JOULE-OPTIMAL OVERDRIVE AT FIXED WRITE ERROR, WITH A VOLTAGE LIMIT

PROBLEM

A perpendicular magnetic tunnel junction is written by a rectangular current pulse. The junction is a model device, and its parameters are assumed:

critical current Ic0 = 50 µA
resistance R = 10 kΩ, constant during the pulse
thermal stability factor Δ = 60
Gilbert damping α = 0.02
effective anisotropy field Bk = 0.5 T
gyromagnetic ratio γ = 2μB/ħ (g factor 2)

Two requirements are given. The write error probability may not exceed W = 10⁻⁶. To avoid breakdown, the voltage across the junction may not exceed Vm = 0.8 V; the value Vm itself is permitted at every pulse length.

(a) Find the time L in the switching condition (I/Ic0 − 1) t = L.
(b) Find the permitted current and pulse length that write with the least Joule heat, and find that heat.
(c) By what fraction does it exceed the least heat without the voltage limit?
(d) What error results if the permitted current is combined with the pulse length that is optimal without the limit?

Conventions. The free layer is a single macrospin with unit vector m, initially near +z, and θ is its angle from +z. Positive current drives it away from +z. The reduced current is i = I/Ic0. Energy means the heat I²Rt released in the junction resistance.

SOLUTION, AS COMMENTS IN THE MARGIN

1. Beside "the critical current is Ic0"

The factor i − 1 comes from the equation of motion. Let the spin torque be of damping-like form with a strength b, in tesla, that is proportional to I and independent of angle:

dm/dt = −γ m × B + α m × dm/dt + γb m × (m × z), with B = Bk cos θ z.

Its components along increasing θ and along increasing azimuth φ are

dθ/dt + α sin θ dφ/dt = γb sin θ
sin θ dφ/dt − α dθ/dt = γBk sin θ cos θ.

Multiply the second line by α and subtract it from the first. The azimuthal rate drops out:

(1 + α²) dθ/dt = γ sin θ (b − αBk cos θ).

Near θ = 0 the right side changes sign at b = αBk. This defines Ic0, and since b is proportional to I, b/(αBk) = I/Ic0 = i. Hence

dθ/dt = (i − cos θ) sin θ / τ, with τ = (1 + α²)/(αγBk).

The numbers are γ = 1.76 × 10¹¹ T⁻¹ s⁻¹ and

τ = (1 + 0.02²) / (0.02 × 1.76 × 10¹¹ T⁻¹ s⁻¹ × 0.5 T) = 0.569 ns.

2. Beside "the angle grows exponentially"

To first order in θ the law becomes dθ/dt = (i − 1)θ/τ. The model keeps this linear law up to the equator, θs = π/2. A pulse of length t then turns an initial angle θ₀ into

θ(t) = θ₀ exp[(i − 1)t/τ].

A write counts as an error if this angle is below θs when the pulse ends. Thermal agitation enters through the spread of θ₀; the random field during and after the pulse is left out of the model.

The initial angle that just reaches the equator is therefore

θc = θs exp[−(i − 1)t/τ].

Every smaller initial angle gives an error. Current and time enter θc through the product (i − 1)t alone, which is why one number can stand for the whole error requirement.

3. Beside "L is fixed by the target error rate"

Before the pulse the magnetic energy is ΔkBT sin² θ. The Boltzmann weight per unit angle is proportional to sin θ exp(−Δ sin² θ), where the factor sin θ counts directions on the sphere. In the small-angle form used here, extended to infinite θ and normalised, the density is

p(θ) = 2Δθ exp(−Δθ²).

The probability of starting below θc is its integral from 0 to θc:

W = 1 − exp(−Δθc²).

Solve for the angle: θc² = −ln(1 − W)/Δ. Insert θc = θs exp(−L/τ) and take the logarithm:

L = (τ/2) ln[Δθs² / (−ln(1 − W))].

No current appears in this expression. In this model L depends on the error target, on Δ and on τ, so it stays fixed while I and t are traded against each other. It has the unit of time because i − 1 is a pure number.

For the data, θc = 1.29 × 10⁻⁴ rad and

L = (0.569 ns / 2) × ln[60 × (π/2)² / 1.00 × 10⁻⁶] = 5.35 ns.

This answers (a).

4. Beside "the required pulse obeys (i − 1)t = L"

The requirement is an upper bound on the error, so it reads (i − 1)t ≥ L. At any chosen i > 1 the heat I²Rt rises with t, and the shortest allowed pulse is the cheapest. The inequality may therefore be replaced by the equality t = L/(i − 1).

5. Beside "the energy is least at I = 2 Ic0"

Substitute I = iIc0 and t = L/(i − 1) into I²Rt:

E(i) = R Ic0² L × i²/(i − 1).

Write x = i − 1, the overdrive. Then

i²/(i − 1) = (1 + x)²/x = x + 2 + 1/x.

The term x grows with current, and the term 1/x grows as the pulse lengthens near the critical current. Their balance gives the minimum. Setting a derivative to zero would locate a stationary point and leave its nature open; completing the square settles both at once:

(1 + x)²/x − 4 = (x − 1)²/x ≥ 0 for x > 0.

Equality holds at x = 1 and nowhere else. Without a voltage limit the global minimum is thus at I = 2 Ic0 and t = L, with

E₂ = 4 R Ic0² L.

The scale of energy is

R Ic0² L = 10 kΩ × (50 µA)² × 5.35 ns = 0.134 pJ,

so E₂ = 0.535 pJ.

6. Beside "the breakdown voltage limits the current"

With constant resistance, the voltage limit is a current limit:

Im = Vm/R = 0.8 V / 10 kΩ = 80 µA.

In reduced form, im = Im/Ic0 = 1.6. The optimum of comment 5 would need 2 R Ic0 = 1 V, which exceeds Vm. The stationary point lies outside the permitted range 1 < i ≤ im, and the minimum must be sought again within it.

The slope of the energy function decides where it lies:

d/di [i²/(i − 1)] = i(i − 2)/(i − 1)².

For 1 < i < 2 this is negative. The energy falls all the way up to the limit, so the least permitted energy is at i = im. The slope there is not zero; the voltage limit, rather than a balance of terms, stops the descent.

7. Beside "use the largest permitted current"

The pulse length follows from the switching condition:

tm = L/(im − 1) = 5.35 ns / 0.6 = 8.92 ns.

The heat is

Em = Im² R tm = (80 µA)² × 10 kΩ × 8.92 ns = 0.571 pJ.

The units combine as A² × Ω × s = W × s = J. This answers (b): 80 µA for 8.92 ns, at a cost of 0.571 pJ.

8. Beside "the penalty is small"

Divide the squared form of comment 5 by 4 to obtain the relative excess over E₂:

Em/E₂ − 1 = (im − 2)² / [4(im − 1)].

With im = 1.6 this is 6.67 %, which answers (c). Compared with the optimum at i = 2, the pulse length is stretched by the factor 1/(im − 1) = 1.67. In this junction the voltage limit costs a larger fraction in time than in energy.

The form x + 2 + 1/x also shows what the limit takes away. It keeps its value when x is replaced by 1/x, so each energy above the minimum belongs to two pulses. The partner of the permitted pulse has

i = 1 + 1/(im − 1) = 2.67

and lasts (im − 1)L = 3.21 ns. It releases the same heat and meets the same error target, but it needs 1.33 V.

How much heat does a write at the target error cost at each current, and where does the voltage limit stop the descent? The curve is E(i) with t = L/(i − 1), for R = 10 kΩ, Ic0 = 50 µA and L = 5.35 ns; the permitted currents end at the vertical line. There the curve is still falling towards its minimum at i = 2, and the horizontal line at Em meets it again at the partner pulse, i = 2.67.

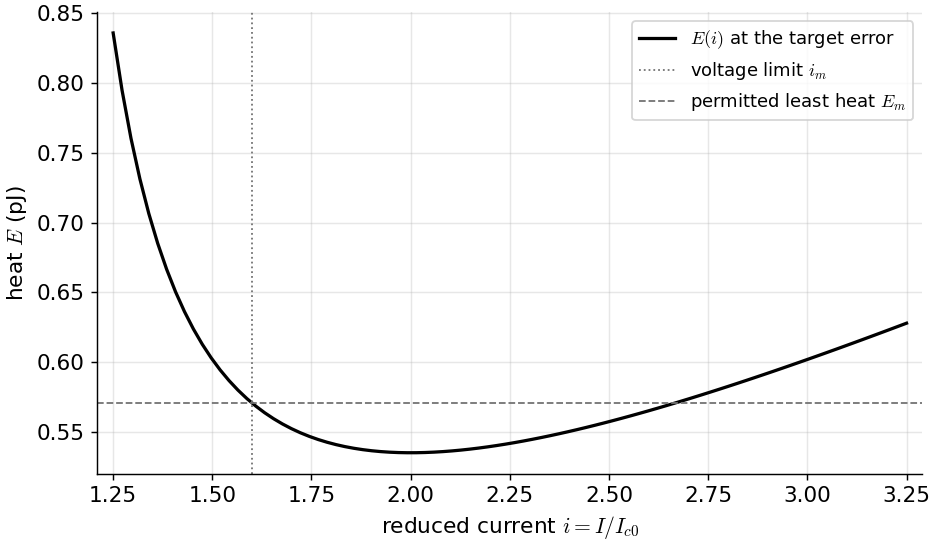

9. Beside "t = L at the optimum"

The equality t = L belongs to i = 2, where i − 1 = 1. It may not be carried over to another current. Suppose the permitted current Im is applied for t = L = 5.35 ns. The exponent in comment 2 then shrinks from L/τ to (im − 1)L/τ, and the error becomes

W′ = 1 − exp{−Δθs² exp[−2(im − 1)L/τ]} = 0.00185.

This is 1850 times the target, which answers (d). The heat of that pulse, Im²RL = 0.342 pJ, is less than E₂. It does not contradict the minimum, because the pulse fails the error requirement under which the minimum was found.

10. Beside "a rectangular pulse"

Could a shaped pulse under the same voltage limit do better? Let i(t) vary over a duration T. The linear growth law now gives the exponent (1/τ)∫(i − 1)dt, so the error target demands

∫(i − 1)dt ≥ L.

The mean reduced current therefore obeys ī ≥ 1 + L/T. Split i into its mean and the deviation from it. The cross term integrates to zero, and

∫i² dt = Tī² + ∫(i − ī)² dt ≥ Tī².

A rectangular pulse of the same duration and mean current meets the same error target and releases no more heat. Its current is also permitted, since a mean cannot exceed the upper limit im of the values averaged. By comments 4 and 6, no permitted rectangular pulse that meets the target releases less heat than the one found in comment 7. That pulse is thus the cheapest among all pulse shapes in this model.

RESULT

(a) L = 5.35 ns.
(b) I = 1.6 Ic0 = 80 µA, t = 8.92 ns, E = 0.571 pJ.
(c) The excess over 4 R Ic0² L is 6.67 %.
(d) The shortened pulse has an error probability of 0.00185.

The premises are a macrospin with linear growth up to the equator, a thermal spread of initial angles in small-angle form, a constant resistance, and a voltage limit independent of pulse length. Under them, for any limit 1 < im < 2, the least heat is R Ic0² L im²/(im − 1), reached at the limit; for im ≥ 2 it is 4 R Ic0² L, reached at I = 2 Ic0.